# Time integral and displaced vertices of a binary collision

## 1. Premises and conventions

- An ion of mass $M_1$ and an atom of mass $M_2$ obey classical nonrelativistic mechanics, with $A=M_2/M_1$. No third body acts and no energy goes to electrons.
- They interact through a smooth central potential with $V>0$, $V'<0$, and $V=O(r^{-1-\delta})$ at large $r$ for some $\delta>0$. The hard sphere is treated separately in section 7.
- As $t\to-\infty$ the atom rests at the origin, its initial site. The ion moves along $\mathbf e=(1,0)$ on the line $y=p>0$, with speed $v_0$ and energy $E=M_1v_0^2/2$. The transverse unit vector is $\mathbf n=(0,1)$. A central force keeps the motion in this plane.
- The **foot** is the point $(0,p)$, where the perpendicular from the atom's site meets the incoming line.
- Closest approach occurs at $t=0$.

The curved paths are to be replaced by their straight asymptotes, which are fixed by their directions and by two points.

- The **ion vertex** $(-x_1,\,p)$ is the intersection of the ion's incoming and outgoing asymptotes. Positive $x_1$ means a turn before the foot.
- The **recoil vertex** $(x_2,\,0)$ is the point where the atom's outgoing asymptote meets the line $y=0$. Positive $x_2$ means a start downstream of the initial site.

## 2. Relative motion and deflection angle

Introduce the separation $\mathbf r=\mathbf r_1-\mathbf r_2$ and the centre of mass $\mathbf X=(\mathbf r_1+A\mathbf r_2)/(1+A)$. Inverting,

$$\mathbf r_1=\mathbf X+\frac{A}{1+A}\,\mathbf r,\qquad \mathbf r_2=\mathbf X-\frac{1}{1+A}\,\mathbf r. \tag{1}$$

The separation moves like a particle of reduced mass $\mu=M_1A/(1+A)$ in the potential $V$, with energy

$$E_r=\tfrac12\mu v_0^2=\frac{A}{1+A}\,E .$$

Let $\psi$ be the angle between $\mathbf r$ and $-\mathbf e$, so that $\mathbf r=r(-\cos\psi,\ \sin\psi)$ and $\psi$ starts from zero. Conservation of angular momentum gives $r^2\dot\psi=pv_0$. Insert this into conservation of energy, $\tfrac12\mu(\dot r^2+r^2\dot\psi^2)+V=E_r$:

$$\dot r=\pm v_0\,g(r),\qquad g=\sqrt{1-\frac{V}{E_r}-\frac{p^2}{r^2}} . \tag{2}$$

The sign is that of $t$. For free motion $g$ becomes $g_0=\sqrt{1-p^2/r^2}$.

The function $g^2$ has a positive derivative, is negative at $r=p$, and tends to 1 at infinity. It therefore has a single zero $R>p$, and this zero is simple. $R$ is the distance of closest approach, and the singularity $(r-R)^{-1/2}$ of $1/g$ is integrable.

Dividing $\dot\psi$ by $\dot r$ on the incoming branch gives

$$\psi(r)=p\int_r^\infty\frac{dr'}{r'^2\,g(r')} . \tag{3}$$

The outgoing branch sweeps the same angle $\psi(R)$ as the incoming one. The deflection in the centre-of-mass frame is thus

$$\theta=\pi-2p\int_R^\infty\frac{dr}{r^2\,g(r)} . \tag{4}$$

For $r>R$ we have $V(r)<V(R)$, hence $g^2>p^2(R^{-2}-r^{-2})$. Inserting this bound in (3) gives $0<\psi(R)<\pi/2$, so $0<\theta<\pi$.

## 3. The time integral

The angle $\theta$ fixes the outgoing directions. Locating the asymptotes also requires the timing, because the centre of mass advances during the collision.

By (2), the time between closest approach and separation $r$ satisfies

$$v_0|t|=\int_R^r\frac{dr'}{g}.$$

This grows without bound with $r$. Add and subtract the free-motion integrand, whose antiderivative is $\sqrt{r^2-p^2}$:

$$v_0|t|=\sqrt{r^2-p^2}-\sqrt{R^2-p^2}+\int_R^r\left(\frac1g-\frac1{g_0}\right)dr' . \tag{5}$$

Since $g_0^2-g^2=V/E_r$,

$$\frac1g-\frac1{g_0}=\frac{V/E_r}{g\,g_0\,(g+g_0)} . \tag{6}$$

At large $r$ this behaves as $V/2E_r=O(r^{-1-\delta})$, so the integral in (5) converges as $r\to\infty$. Define the **time integral**

$$\boxed{\tau=\sqrt{R^2-p^2}-\int_R^\infty\left\{\left[1-\frac{V}{E_r}-\frac{p^2}{r^2}\right]^{-1/2}-\left[1-\frac{p^2}{r^2}\right]^{-1/2}\right\}dr} \tag{7}$$

It has the dimension of length. Equation (5) now reads

$$\sqrt{r^2-p^2}-\left(v_0|t|+\tau\right)\to0\qquad(|t|\to\infty). \tag{8}$$

## 4. Asymptotes of the relative motion

**Incoming.** Equations (3) and (6) give $\psi=\arcsin(p/r)+O(r^{-2-\delta})$. Hence $r\sin\psi\to p$ and $r\cos\psi-\sqrt{r^2-p^2}\to0$. With (8) and $|t|=-t$, the separation approaches

$$\mathbf r_{\rm in}(t)=(v_0t-\tau)\,\mathbf e+p\,\mathbf n . \tag{9}$$

Setting $t=0$ shows the meaning of $\tau$: at the true moment of closest approach, an ion continuing undisturbed would be a distance $\tau$ short of the foot.

**Outgoing.** Define

$$\mathbf e'=(\cos\theta,\ \sin\theta),\qquad \mathbf n'=(-\sin\theta,\ \cos\theta),\qquad \mathbf u=\left(\cos\tfrac\theta2,\ \sin\tfrac\theta2\right).$$

At $t=0$ we have $\psi=(\pi-\theta)/2$, so $\mathbf r(0)$ is perpendicular to $\mathbf u$ and the relative velocity points along $\mathbf u$.

The radius $r(t)$ is even in $t$, so $\psi(t)-\psi(0)$ is odd. Therefore $\mathbf r(t)=S\,\mathbf r(-t)$, where $S=1-2\mathbf u\mathbf u^{\mathsf T}$ is the reflection in the line through the origin and $\mathbf r(0)$. The double-angle formulas give $S\mathbf e=-\mathbf e'$ and $S\mathbf n=\mathbf n'$. Applying $S$ to $\mathbf r_{\rm in}(-t)$,

$$\mathbf r_{\rm out}(t)=(v_0t+\tau)\,\mathbf e'+p\,\mathbf n' . \tag{10}$$

## 5. Laboratory asymptotes and their vertices

The centre of mass moves uniformly. As $t\to-\infty$, $\mathbf r_2\to0$ and $\mathbf r_1-\mathbf r_{\rm in}\to0$. Two linear functions of time whose difference tends to zero are equal, so at all times

$$\mathbf X(t)=\frac{\mathbf r_{\rm in}(t)}{1+A}.$$

Insert this and (10) into (1):

$$\mathbf r_1^{\rm out}=\frac{\mathbf r_{\rm in}+A\,\mathbf r_{\rm out}}{1+A},\qquad \mathbf r_2^{\rm out}=\frac{\mathbf r_{\rm in}-\mathbf r_{\rm out}}{1+A}. \tag{11}$$

**Directions.** The time derivatives of (11) are the final velocities, $v_0(\mathbf e+A\mathbf e')/(1+A)$ and $v_0(\mathbf e-\mathbf e')/(1+A)$. The ion leaves at an angle $\vartheta_1$ to $\mathbf e$, towards positive $y$. The atom leaves at $\vartheta_2$, towards negative $y$, with kinetic energy $T$:

$$\tan\vartheta_1=\frac{A\sin\theta}{1+A\cos\theta},\qquad \vartheta_2=\frac{\pi-\theta}{2},\qquad T=\frac{4A}{(1+A)^2}\,E\sin^2\frac\theta2 . \tag{12}$$

**Vertex time.** The $y$ component of $\mathbf r_{\rm in}$ is $p$. By (11), the two conditions $y_1^{\rm out}=p$ and $y_2^{\rm out}=0$ therefore reduce to the same equation, $y_{\rm out}=p$:

$$(v_0t+\tau)\sin\theta+p\cos\theta=p .$$

Here $\sin\theta>0$ and $(1-\cos\theta)/\sin\theta=\tan(\theta/2)$. The solution $t^*$ obeys

$$v_0t^*=\ell-\tau,\qquad \ell\equiv p\tan\frac\theta2 . \tag{13}$$

**Vertex positions.** At $t^*$ the $x$ components of (9) and (10) are

$$x_{\rm in}=\ell-2\tau,\qquad x_{\rm out}=\ell\cos\theta-p\sin\theta=-\ell .$$

The last step uses $p\sin\theta=\ell(1+\cos\theta)$. Substituting in (11),

$$-x_1=\frac{\ell-2\tau-A\ell}{1+A},\qquad x_2=\frac{\ell-2\tau+\ell}{1+A}.$$

Subtracting the first equation from the second gives $x_1+x_2=\ell$. Under the premises of section 1, then,

$$\boxed{x_1=\frac{2\tau+(A-1)\,p\tan(\theta/2)}{1+A},\qquad x_2=p\tan\frac\theta2-x_1=\frac{2(\ell-\tau)}{1+A}} \tag{14}$$

**Timing along the broken path.** On its incoming asymptote (9) the ion reaches its vertex at $v_0t=\tau-x_1$. On the outgoing asymptote it leaves that point at $t^*$. The straight-line description reproduces the asymptotic motion if the ion waits at the vertex for

$$\Delta t=\frac{\ell-2\tau+x_1}{v_0}=\frac{A\,x_2}{v_0}. \tag{15}$$

## 6. Signs of the displacements

Let $\xi=\mathbf r\cdot\mathbf u$, so that $\xi(0)=0$. For $t>0$ the angle between $\mathbf r$ and $\mathbf u$ falls from $\pi/2$ to $\theta/2$, so $\xi>0$. Newton's law gives

$$\mu\ddot\xi=-V'(r)\,\frac{\xi}{r}>0 .$$

Thus $\dot\xi$ rises from $v_0p/R$ at closest approach to its final value $v_0\cos(\theta/2)$. In particular,

$$\frac pR<\cos\frac\theta2 . \tag{16}$$

By (10), $\xi-v_0t\cos(\theta/2)$ tends to $\tau\cos(\theta/2)-p\sin(\theta/2)=(\tau-\ell)\cos(\theta/2)$. Hence

$$(\ell-\tau)\cos\frac\theta2=\int_0^\infty\left(v_0\cos\frac\theta2-\dot\xi\right)dt>0 .$$

It follows that $x_2>0$ and $\Delta t>0$: the recoil vertex lies downstream of the atom's site.

The displacement $x_1$ can have either sign. For $V=C/r^2$ with $C>0$, one has $R^2=p^2+C/E_r$ and $g=\sqrt{1-R^2/r^2}$. The integral in (7) is then

$$\left[\sqrt{r^2-R^2}-\sqrt{r^2-p^2}\right]_R^\infty=\sqrt{R^2-p^2}.$$

So $\tau=0$ and $x_1=\ell\,(A-1)/(A+1)$. In this potential an ion heavier than the atom turns beyond the foot.

## 7. Hard-sphere check

Take $V=0$ for $r>D$ and specular reflection at $r=D$, with $p<D$. The collision radius $D$ is the distance between the centres at contact. Equation (2) holds outside the wall, and the reflection preserves the symmetry used in section 4. Equations (4), (7) and (14) therefore apply with $R=D$ and $g=g_0$.

- Equation (4) gives $\theta=\pi-2\arcsin(p/D)$, that is, $p=D\cos(\theta/2)$.
- Hence $\ell=D\sin(\theta/2)=\sqrt{D^2-p^2}$.
- The integrand of (7) vanishes, so $\tau=\sqrt{D^2-p^2}=\ell$.

Equations (14) and (15) then give, for any mass ratio,

$$x_1=\sqrt{D^2-p^2},\qquad x_2=0,\qquad \Delta t=0 . \tag{17}$$

Geometry gives the same result. The ion flies straight until it touches the atom, with its centre at $(-\sqrt{D^2-p^2},\,p)$, and turns there. The atom is at rest until that instant and starts from its own site.

**Fitting the radius.** For a smooth potential at given $E$ and $p$, choose the sphere that has the same deflection:

$$D=\frac{p}{\cos(\theta/2)} . \tag{18}$$

By (16), $p<D<R$. The fitted sphere has the same $\ell$ and the same angles and energy transfer (12). Its vertices lie at $x=-\ell$ and $x=0$. Those of the smooth potential lie at $-x_1=-\ell+x_2$ and at $x_2$. Both outgoing asymptotes of the smooth potential are therefore those of the fitted sphere, translated downstream by $x_2$.

## 8. Illustration: P on Si

The given data are:

- ion: phosphorus, with $Z_1$ = 15 and $M_1$ = 30.97 amu;
- atom: silicon, with $Z_2$ = 14 and $M_2$ = 28.09 amu;
- collision: $E$ = 1000 eV and $p$ = 50 pm.

They give $A$ = 0.907 and $E_r$ = 476 eV. As the model interaction take

$$V(r)=\frac{Z_1Z_2\,q^2}{4\pi\varepsilon_0\,r}\,\exp(-r/a),$$

where $q$ is the elementary charge, with an assumed screening length $a$ = 20 pm. This potential meets the premises of section 1. The results below are those of the model.

Solve $g^2(R)=0$, then integrate (4) and (7) numerically, using (6). The substitution $r=R(1+w^2)$ makes both integrands finite at the lower limit. Equation (18) gives the fitted collision radius $D$ = 55.9 pm.

| Quantity | Screened potential | Fitted hard sphere |
|---|---|---|
| Closest approach (pm) | 64.3 | 55.9 |
| $\theta$ (degrees) | 53.1 | 53.1 |
| $\ell=p\tan(\theta/2)$ (pm) | 25.0 | 25.0 |
| $\tau$ (pm) | 19.9 | 25.0 |
| $x_1$ (pm) | 19.7 | 25.0 |
| $x_2$ (pm) | 5.3 | 0 |
| $\Delta t$ (fs) | 0.061 | 0 |

In both columns the ion leaves at $\vartheta_1$ = 25.2°, and the atom leaves at $\vartheta_2$ = 63.4° with $T$ = 200 eV.

For the sphere, (14) returns the contact distance $\sqrt{D^2-p^2}$ = 25.0 pm and an undisplaced recoil, as (17) requires. For the screened potential, the ion turns 19.7 pm before the foot, and the recoil asymptote starts 5.3 pm downstream of the silicon atom's initial site.

How far would the vertices lie from those of the fitted sphere at other mass ratios? The plot shows (14) against $A$ for the same potential, with $E_r$ = 476 eV and $p$ = 50 pm held fixed, so that $\tau$ and the sum $x_1+x_2=\ell$ = 25.0 pm do not change. For a light ion (large $A$) the displacements approach the hard-sphere values $x_1=\ell$ and $x_2=0$, while for a heavy ion both vertices shift downstream by up to $2(\ell-\tau)$ = 10 pm.

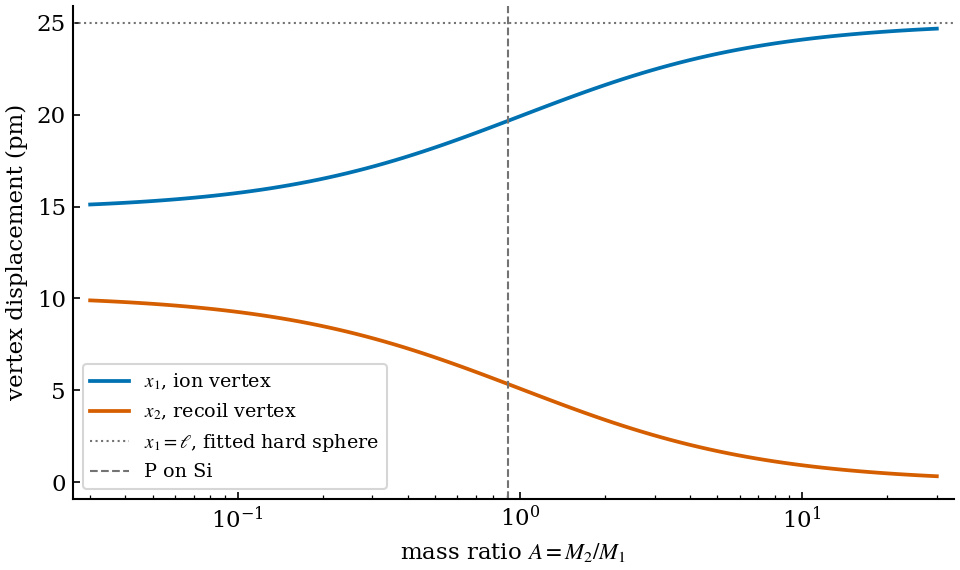

